# Self-terminated etch depth when ligand fragments block the sites

## Model and conventions

I treat a model palladium surface exposed to hexafluoroacetylacetone vapour. The surface carries $\sigma$ active sites per unit area. While a site is active, two things can happen to it.

- **Removal.** One palladium atom leaves as a volatile complex, with probability $k_e\,dt$ in a short time $dt$. The atom beneath takes its place, and the site stays active.
- **Blocking.** A ligand decomposes and its fragments occupy the site permanently, with probability $k_d\,dt$.

Both rates are positive, are constant during an exposure at fixed temperature, and do not depend on how many atoms the site has already lost. The metal is thick enough that no site runs out of atoms. I write $N$ for the number of atoms removed at one site before it is blocked, so $N=0,1,2,\dots$, and I set

$$r=\frac{k_e}{k_d}.$$

With $\Omega$ the volume per metal atom, the area-averaged final depth is

$$h_\infty=\sigma\,\Omega\,\langle N\rangle .$$

For the temperature dependence I use $\beta=1/(k_BT)$ and Arrhenius rates,

$$k_e=A_e e^{-\beta E_e},\qquad k_d=A_d e^{-\beta E_d},$$

with $A_e$, $A_d$, $E_e$, $E_d$, $\sigma$ and $\Omega$ independent of temperature. The apparent barrier of a depth $h$ is defined as

$$E_{\rm app}=-\frac{d\ln h}{d\beta}.$$

A positive value means that the depth grows on heating; a negative value means that it shrinks.

The result to be derived is

$$P(N=n)=\frac{1}{1+r}\left(\frac{r}{1+r}\right)^n,\qquad \langle N\rangle=\frac{k_e}{k_d},\qquad E_{\rm app}=E_e-E_d .$$

## Derivation 1: a sequence of races

I follow one site from event to event and ask which event comes next.

**One race.** Let $S(\tau)$ be the probability that an active site has seen neither event a time $\tau$ after the race began. Either event ends the race, so

$$\frac{dS}{d\tau}=-(k_e+k_d)S,\qquad S(0)=1,\qquad S=e^{-(k_e+k_d)\tau}.$$

Removal wins in the interval $d\tau$ with probability $k_eS\,d\tau$. Over all times it therefore wins with probability

$$p=\int_0^\infty k_e e^{-(k_e+k_d)\tau}\,d\tau=\frac{k_e}{k_e+k_d}=\frac{r}{1+r}.$$

Blocking wins with probability $1-p=1/(1+r)$.

**Many races.** After a removal the site is active again with the same two rates, so the next race has the same $p$ whatever happened before. To lose exactly $n$ atoms, the site must win $n$ races for removal and then be blocked:

$$P(N=n)=p^n(1-p).$$

This is the geometric law. Its sum over $n$ is $(1-p)/(1-p)=1$, so blocking eventually occurs with probability one.

**The mean.** At least $m$ atoms are lost when the first $m$ races all end in removal, which gives $P(N\ge m)=p^m$. A count $N$ contributes one to each of the terms $m=1,\dots,N$, hence

$$\langle N\rangle=\sum_{m=1}^{\infty}P(N\ge m)=\sum_{m=1}^{\infty}p^m=\frac{p}{1-p}=\frac{k_e}{k_d}.$$

The count starts at zero. If I counted the final blocking event as well, the mean would be $1+r$, and that is not the number of atoms removed.

**The barrier.** Inserting the Arrhenius rates gives

$$h_\infty=\sigma\,\Omega\,\frac{A_e}{A_d}\,e^{-\beta(E_e-E_d)} .$$

The logarithm of $h_\infty$ is linear in $\beta$ with slope $-(E_e-E_d)$, so $E_{\rm app}=E_e-E_d$. This completes the first derivation.

## Derivation 2: populations in time

Now I start afresh, without asking who wins a race. I divide the sites into populations and integrate their rate equations.

**Rate equations.** Let $a_n(t)$ be the fraction of sites that are active and have lost $n$ atoms, and $b_n(t)$ the fraction blocked after losing $n$ atoms. With $a_{-1}=0$,

$$\frac{da_n}{dt}=k_e a_{n-1}-(k_e+k_d)a_n,\qquad \frac{db_n}{dt}=k_d a_n .$$

At $t=0$ every site is active and has lost nothing: $a_0=1$, and all other fractions vanish.

**Generating function.** For $0\le z\le1$ I define $G(z,t)=\sum_n z^n a_n(t)$. Multiplying the first equation by $z^n$ and summing turns the gain term into $k_e zG$. Thus

$$\frac{\partial G}{\partial t}=-\left[k_d+k_e(1-z)\right]G,\qquad G(z,0)=1,$$

with the solution

$$G(z,t)=e^{-[k_d+k_e(1-z)]t}.$$

Expanding in powers of $z$ gives the active populations explicitly:

$$a_n(t)=e^{-(k_e+k_d)t}\,\frac{(k_et)^n}{n!}.$$

**Final distribution.** All active populations vanish as $t\to\infty$, and the blocked ones hold every site. Their generating function is

$$B(z)=\sum_n z^n b_n(\infty)=k_d\int_0^\infty G(z,t)\,dt=\frac{k_d}{k_d+k_e(1-z)}=\frac{1}{1+r(1-z)} .$$

I write the denominator as $(1+r)\left[1-rz/(1+r)\right]$ and expand the geometric series:

$$b_n(\infty)=\frac{1}{1+r}\left(\frac{r}{1+r}\right)^n .$$

This is the same law as in the first derivation.

**Moments.** One derivative at $z=1$ gives the mean, $B'(1)=r=k_e/k_d$. The second gives $B''(1)=\langle N(N-1)\rangle=2r^2$, and the variance follows:

$$\mathrm{Var}(N)=2r^2+r-r^2=r(1+r).$$

The standard deviation $\sqrt{r(1+r)}$ exceeds the mean $r$ for every positive $r$. Termination of the average depth therefore does not make the sites equal.

**The barrier.** The total active fraction is $G(1,t)=e^{-k_dt}$, so the mean number removed per site is the integrated flux

$$\langle N\rangle=\int_0^\infty k_e e^{-k_dt}\,dt .$$

Here I differentiate under the integral. Since $dk_e/d\beta=-E_ek_e$ and $dk_d/d\beta=-E_dk_d$,

$$\frac{d\langle N\rangle}{d\beta}=\int_0^\infty\left(-E_e+E_dk_dt\right)k_e e^{-k_dt}\,dt=-(E_e-E_d)\frac{k_e}{k_d}.$$

Division by $-\langle N\rangle$ gives $E_{\rm app}=E_e-E_d$. The two terms have separate meanings: $E_e$ comes from the removal rate of an active site, and $-E_d$ from the change in how long the site remains active. This completes the second derivation.

## The approach to termination

The population route also gives the depth after a finite exposure $t$. Integrating the flux up to $t$,

$$h(t)=\sigma\,\Omega\,\frac{k_e}{k_d}\left(1-e^{-k_dt}\right).$$

With $x=k_dt$ and fixed $t$, I have $dx/d\beta=-E_dx$. Differentiating $\ln h$ then yields

$$E_{\rm app}(t)=E_e-E_d+E_d\,\frac{x}{e^x-1}.$$

For $x\to0$ the fraction tends to 1 and $E_{\rm app}\to E_e$. For $x\to\infty$ it tends to 0 and $E_{\rm app}\to E_e-E_d$. A short exposure thus measures the removal barrier, while a terminated one measures the difference.

The function $x/(e^x-1)$ falls steadily for $x>0$: the numerator of its derivative is $e^x-1-xe^x$, which is negative because $e^{-x}>1-x$. If $0<E_e<E_d$, there is consequently one value $x_c$ at which the apparent barrier vanishes,

$$\frac{x_c}{e^{x_c}-1}=1-\frac{E_e}{E_d}.$$

At fixed exposure time, $x$ rises with temperature when $E_d>0$. The apparent barrier then passes from positive to negative on heating, so the depth has a maximum at the temperature where $k_dt=x_c$.

## Numbers for the model

I assume $E_e=$ 0.9 eV, $E_d=$ 1.2 eV, $A_e=$ 10⁹ s⁻¹ and $A_d=$ 10¹¹ s⁻¹ at a fixed vapour pressure. I also assume a site density of 10¹⁵ cm⁻² and an atomic volume of 0.015 nm³. The values below belong to this model, not to measured palladium.

| $T$ (K) | $k_e$ (s⁻¹) | $k_d$ (s⁻¹) | $\langle N\rangle$ | $h_\infty$ (nm) |
|---|---|---|---|---|
| 480 | 0.355 | 0.0252 | 14.1 | 2.12 |
| 500 | 0.848 | 0.0803 | 10.6 | 1.58 |
| 540 | 3.98 | 0.632 | 6.31 | 0.946 |

Both rates increase down the table, yet the final depth decreases, because $E_d>E_e$. From the first and last depths,

$$E_{\rm app}=\frac{k_B\ln(h_2/h_1)}{1/T_1-1/T_2},$$

which evaluates to −0.300 eV, equal to $E_e-E_d$.

At 500 K a fraction 0.0865 of the sites is blocked before losing any atom. The standard deviation of $N$ is 11.1, against a mean of 10.6.

The depth reaches a fraction $\varphi$ of its final value at $t=-\ln(1-\varphi)/k_d$. For $\varphi=$ 0.99 at 500 K this is 57.4 s. After 10 s at the same temperature the apparent barrier is still 0.482 eV, with the opposite sign to the terminated value. It vanishes at $x_c=$ 2.34, or 29.1 s. With the exposure held at that time, the depth as a function of temperature peaks at 500 K.

The plot below shows the depth $h(t)$ against temperature for exposures held at 10 s, 29.1 s and 100 s, together with the terminated depth $h_\infty$, all with the barriers, prefactors, site density and atomic volume assumed above. Each fixed exposure gives a maximum, which is higher and lies at a lower temperature when the exposure is longer. On the hot side the curves join the falling curve of $h_\infty$.

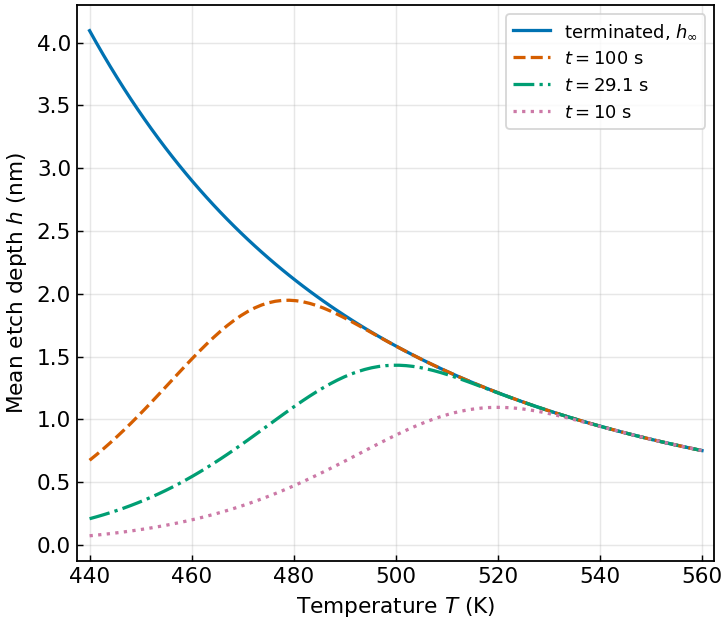

## What each route assumes

Both routes use permanent blocking, a fresh active site after each removal, and rates that do not depend on the number already removed. For the barrier, both use the temperature-independent quantities listed at the start. Neither needs different sites to be statistically independent: the law is that of a single site, and the area average uses the additivity of means.

**The race route** needs less for the geometric form than for its mean. The form follows if every race ends and removal wins each with the same probability $p$, regardless of history. The durations of the races do not enter. The mean is then $p/(1-p)$, and the constant rates are what turn this into $k_e/k_d$.

A two-stage removal shows the difference. Let each removal consist of two successive stages, each with rate $2k_e$, so that an unblocked removal still takes a mean time $1/k_e$. Let blocking act at rate $k_d$ throughout. The duration of an unblocked removal has density $4k_e^2\tau e^{-2k_e\tau}$, and the site survives this time with probability $e^{-k_d\tau}$. Hence

$$p_2=\int_0^\infty4k_e^2\tau e^{-(2k_e+k_d)\tau}\,d\tau=\left(\frac{2k_e}{2k_e+k_d}\right)^2,\qquad \langle N\rangle_2=\frac{p_2}{1-p_2}=\frac{4r^2}{1+4r}.$$

The distribution remains geometric, but its mean is below $r$. If both stages have the barrier $E_e$, the logarithmic derivative of this mean gives

$$E_{\rm app}=(E_e-E_d)\left(1+\frac{1}{1+4r}\right).$$

At 500 K the model would then have a mean of 10.3 instead of 10.6, and an apparent barrier of −0.307 eV.

**The population route** assumes the rate equations at every instant. In return it gives the transient as well as the end point. Its mean rests on two statements: the active fraction decays at rate $k_d$, and the removal flux is $k_e$ times that fraction. The two-stage removal violates the second statement, since all sites begin in the first stage and the initial flux is zero.

**A varying supply of ligand** can be admitted in both routes if it multiplies both rates by the same factor, $k_e=\kappa_e\theta(t)$ and $k_d=\kappa_d\theta(t)$. I replace time by $s=\int_0^t\theta\,dt'$, and the equations regain constant coefficients $\kappa_e$ and $\kappa_d$. The final law follows with $r=\kappa_e/\kappa_d$, provided $s$ grows without bound. A temperature dependence of $\theta$ cancels from the terminated depth.

**Unequal orders in coverage** change the barrier. Suppose removal uses one adsorbed ligand and blocking uses two, with $k_e=\kappa_e\theta$ and $k_d=\kappa_d\theta^2$ at a coverage $\theta$ that is constant in time. Then $r=\kappa_e/(\kappa_d\theta)$. For Langmuir adsorption at fixed pressure $P$,

$$\theta=\frac{KP}{1+KP},\qquad K=K_0e^{\beta Q},\qquad \frac{d\ln\theta}{d\beta}=(1-\theta)Q,$$

with $K_0$ and the adsorption energy $Q$ independent of temperature. If $E_e$ and $E_d$ now denote the barriers of $\kappa_e$ and $\kappa_d$, whose prefactors are also independent of temperature, the terminated depth has

$$E_{\rm app}=E_e-E_d+(1-\theta)Q .$$

The geometric law and the mean $k_e/k_d$ survive this change. The simple difference $E_e-E_d$ returns when the coverage approaches one, or when both rates carry the same power of $\theta$.